# Width of a uniform inkjet-printed line

## Statement

Ink drops, each with the volume of a sphere of diameter $d$, land at pitch $p$ along a straight track on a flat substrate and merge into one bead. The premises are:

1. The bead is long and has the same cross-section everywhere.
2. The ink is incompressible, and none evaporates or enters the substrate before the bead is measured.
3. The ink is at rest and has uniform surface tension; gravity is left out.
4. Both edges meet the substrate at the contact angle $\theta$, measured through the liquid, with $0<\theta\le\pi/2$. Neither $\theta$ nor $d$ depends on $p$.

Angles in formulas are in radians.

**Width law.** The base width $w$ and crown height $h$ of the bead are

$$w=\sqrt{\frac{2\pi d^3\sin^2\theta}{3p\,(\theta-\sin\theta\cos\theta)}}=\sqrt{\frac{2\pi d^3}{3p\,f(\theta)}},\qquad h=\frac w2\tan\frac\theta2, \tag{1}$$

where $f(\theta)=(\theta-\sin\theta\cos\theta)/\sin^2\theta$.

**Inversion.** Let $w_i$ and $h_i$ be measured at $N$ known pitches $p_i$. Let $\ln w_i$ and $\ln h_i$ carry independent Gaussian errors of zero mean and standard deviations $s_w$ and $s_h$, which to first order are the relative errors. Reduce the readings to a reference pitch $p_0$ by

$$W_i=w_i\sqrt{p_i/p_0},\qquad H_i=h_i\sqrt{p_i/p_0},$$

and call their geometric means $W$ and $H$. For $2H\le W$ the least-squares estimates are

$$\theta=2\arctan\frac{2H}{W},\qquad d=\left[\frac{3p_0W^2f(\theta)}{2\pi}\right]^{1/3}. \tag{2}$$

**Errors.** To first order, the standard deviations and the covariance of these estimates are

$$\sigma_\theta=\sin\theta\sqrt{\frac{s_w^2+s_h^2}{N}},\qquad \frac{\sigma_d}{d}=\frac13\sqrt{\frac{(2-g)^2s_w^2+g^2s_h^2}{N}}, \tag{3}$$

$$\operatorname{cov}(\theta,\ln d)=\frac{\sin\theta}{3N}\left[g\,s_h^2-(2-g)\,s_w^2\right], \tag{4}$$

with

$$g=\frac{2(\sin\theta-\theta\cos\theta)}{\theta-\sin\theta\cos\theta}.$$

## Inverse problem: a copper interconnect

A model copper nanoparticle ink is printed on polyethylene naphthalate at five pitches, and each bead is measured while wet. The readings below are made for this exercise, so the inferred parameters describe the model ink. The relative errors are 1.5 % for each width and 3.0 % for each height.

| Pitch $p_i$ (µm) | Width $w_i$ (µm) | Height $h_i$ (µm) |
|---|---|---|
| 15 | 78.5 | 12.6 |
| 20 | 66.2 | 11.6 |
| 25 | 60.9 | 10.2 |
| 30 | 54.1 | 8.9 |
| 35 | 51.1 | 8.6 |

The unknowns are the drop diameter, the contact angle and the pitch that gives a bead 65 µm wide, each with its error.

**Solution.** With $p_0$ = 25 µm the geometric means are $W$ = 60.12 µm and $H$ = 10.05 µm. Hence $\tan(\theta/2)$ = 0.334, $\theta$ = 0.645 rad, $f$ = 0.456 and $g$ = 1.042. Equations (2) and (3) give

- contact angle: 37.0° ± 0.5°,
- drop diameter: 26.99 µm ± 0.14 µm.

Each ± denotes one standard deviation. Equation (4) gives the correlation coefficient $\operatorname{cov}(\theta,\ln d)/(\sigma_\theta\,\sigma_d/d)$ = 0.63. The required pitch, derived in the last section, is 21.4 µm ± 0.3 µm.

## Proof of the width law

By premise 3 the pressure inside the bead is uniform, so the Young–Laplace law makes the mean curvature of its surface constant. By premise 1 the surface has no curvature along the track. The cross-section is therefore bounded by a circular arc, of radius $R$, say.

The arc meets the substrate at the angle $\theta$, so it subtends $2\theta$ at its centre, which lies $R\cos\theta$ below the substrate surface. Thus

$$w=2R\sin\theta,\qquad h=R(1-\cos\theta),$$

and their ratio is $h/w=\tfrac12\tan(\theta/2)$. The area of the segment is that of the sector, $R^2\theta$, minus that of the triangle between the centre and the two edges, $R^2\sin\theta\cos\theta$:

$$A=R^2(\theta-\sin\theta\cos\theta)=\frac{w^2}{4}f(\theta).$$

Each length $p$ of track receives one drop, so premise 2 requires

$$pA=\frac{\pi d^3}{6}.$$

Solving for $w$ gives (1). For $\theta\to0$, $f/\theta\to2/3$ and $w$ approaches $\sqrt{\pi d^3/(p\theta)}$ asymptotically.

## Proof of the inversion

By (1), $w^2p=2\pi d^3/(3f)$ has the same value at every pitch. Widths alone therefore fix the combination $d^3/f(\theta)$ and cannot separate $d$ from $\theta$. In the example, a trial angle of 20° with drops of diameter 21.7 µm reproduces the fitted widths. Its heights, however, are 0.53 times the fitted ones, so the height readings distinguish the two cases.

The readings are compared below with the width and height that (1) gives as functions of pitch, for the fitted pair $\theta$ = 37.0°, $d$ = 26.99 µm and for the trial pair $\theta$ = 20°, $d$ = 21.7 µm. Both pairs give the same width curve, which follows the measured widths. The measured heights follow the curve of the fitted pair and lie well above that of the trial pair at every pitch.

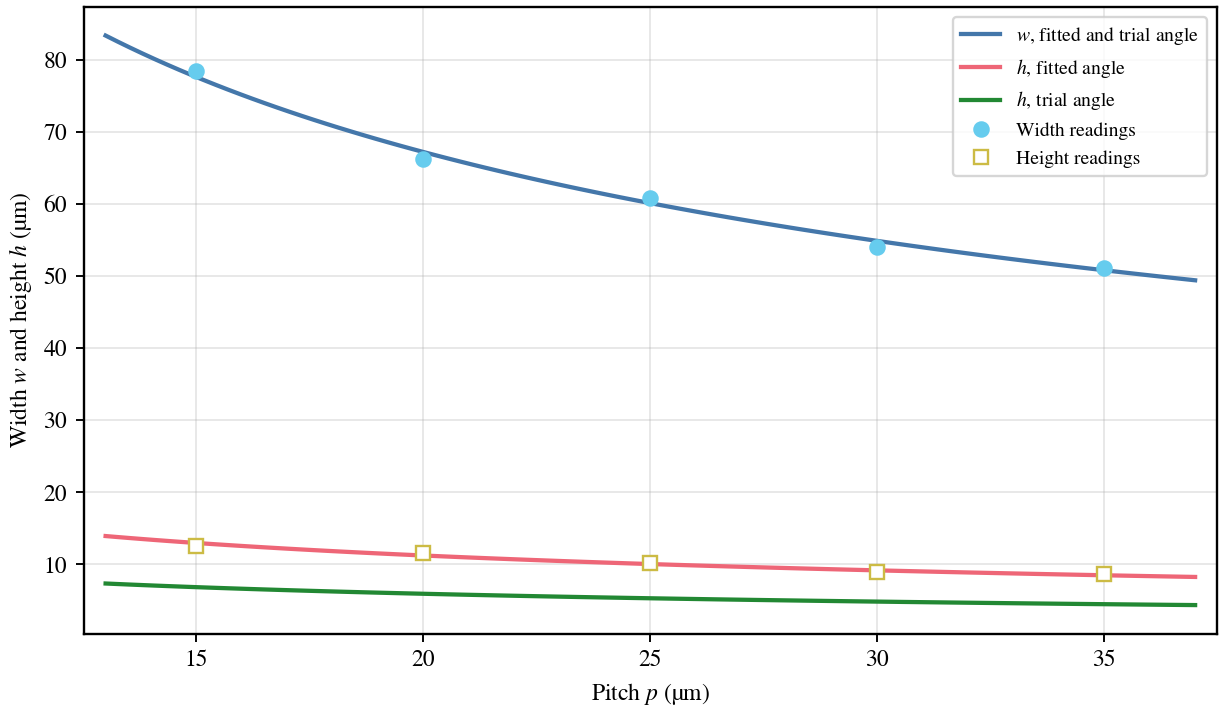

According to (1), the error-free reduced readings have values $W'$ and $H'$ that are independent of pitch. The weighted sum of squared residuals is

$$\chi^2=\sum_{i=1}^N\frac{\ln^2(W_i/W')}{s_w^2}+\sum_{i=1}^N\frac{\ln^2(H_i/H')}{s_h^2}.$$

It is quadratic in $\ln W'$ and $\ln H'$, and is least when these equal the means of $\ln W_i$ and $\ln H_i$, that is, for $W'=W$ and $H'=H$.

The ratio $2H/W=\tan(\theta/2)$ rises strictly from 0 to 1 over the allowed angles, so it determines one $\theta$. At that angle $W$ rises strictly with $d$, so it determines one $d$. Solving (1) at the pitch $p_0$ for these two quantities gives (2).

**Checks on the fit.** Two means have been fitted to $2N$ Gaussian readings, so the minimum of $\chi^2$ follows the chi-squared distribution with $2N-2=8$ degrees of freedom, whose mean is 8 and whose standard deviation is 4. The data give 6.9, within one standard deviation of the mean.

The pitch exponent can be checked separately. Let $x_i=\ln(p_i/\bar p)$, where $\bar p$ is the geometric mean of the pitches. The least-squares slope of $\ln w$ against $\ln p$ and its standard deviation are

$$b=\frac{\sum_i x_i\ln(w_i/W)}{\sum_i x_i^2},\qquad \sigma_b=\frac{s_w}{\sqrt{\sum_i x_i^2}}.$$

The result, -0.507 ± 0.022, agrees within its error with the exponent $-1/2$ of (1).

## Proof of the error formulas

Write $u=\delta\ln W$ and $v=\delta\ln H$ for the errors of the two means. Each averages $N$ independent errors, so $u$ and $v$ are independent, with variances $s_w^2/N$ and $s_h^2/N$.

The derivative of $\ln\tan(\theta/2)$ is $1/\sin\theta$. Varying $\tan(\theta/2)=2H/W$ therefore gives

$$\delta\theta=\sin\theta\,(v-u). \tag{5}$$

Differentiating $f$ gives

$$f'(\theta)=\frac{2(\sin\theta-\theta\cos\theta)}{\sin^3\theta},\qquad \frac{f'}{f}=\frac{g}{\sin\theta},$$

so that $\delta\ln f=g\,(v-u)$. Since $d^3\propto W^2f$,

$$\delta\ln d=\frac{2u+g(v-u)}{3}=\frac{(2-g)\,u+g\,v}{3}. \tag{6}$$

Averaging the squares of (5) and (6), with $\langle uv\rangle=0$, gives (3). Averaging their product gives (4).

**Calibration errors.** An error common to all readings passes through (5) and (6) without being reduced by $N$. If every height reads too large by a small fraction $\varepsilon_h$, then $u=0$ and $v=\varepsilon_h$. For $\varepsilon_h$ = 2 %, the angle comes out too large by 0.69° and the diameter by 0.69 %. Both shifts exceed the random errors of the example. A common fractional error $\varepsilon_p$ in the pitches gives $u=v=\varepsilon_p/2$, which leaves $\theta$ unchanged and shifts $\ln d$ by $\varepsilon_p/3$.

## Pitch for a prescribed width

By (1), a target width $w_*$ requires the pitch

$$p_*=\frac{2\pi d^3}{3w_*^2f(\theta)}=p_0\left(\frac{W}{w_*}\right)^2.$$

For $w_*$ = 65 µm this is 21.4 µm, inside the measured range of pitches. By (5) and (6) its error is

$$\delta\ln p_*=3\,\delta\ln d-\frac{g}{\sin\theta}\,\delta\theta=2u.$$

The height errors cancel, and the relative standard deviation is $2s_w/\sqrt N$ = 1.3 %. Treating $d$ and $\theta$ as independent would give the larger value 2.2 %, because it omits the covariance (4).

Assume that copper makes up a fraction $\phi$ = 0.05 of the ink volume, known without error, and that drying moves no copper along the track. With the pitch set to the value just found, the copper volume per unit length of the model interconnect is

$$S=\frac{\phi\,\pi d^3}{6p_*},$$

which equals 24.1 µm². At this fixed pitch setting $S\propto d^3$, so its relative standard deviation is $3\sigma_d/d$ = 1.5 %.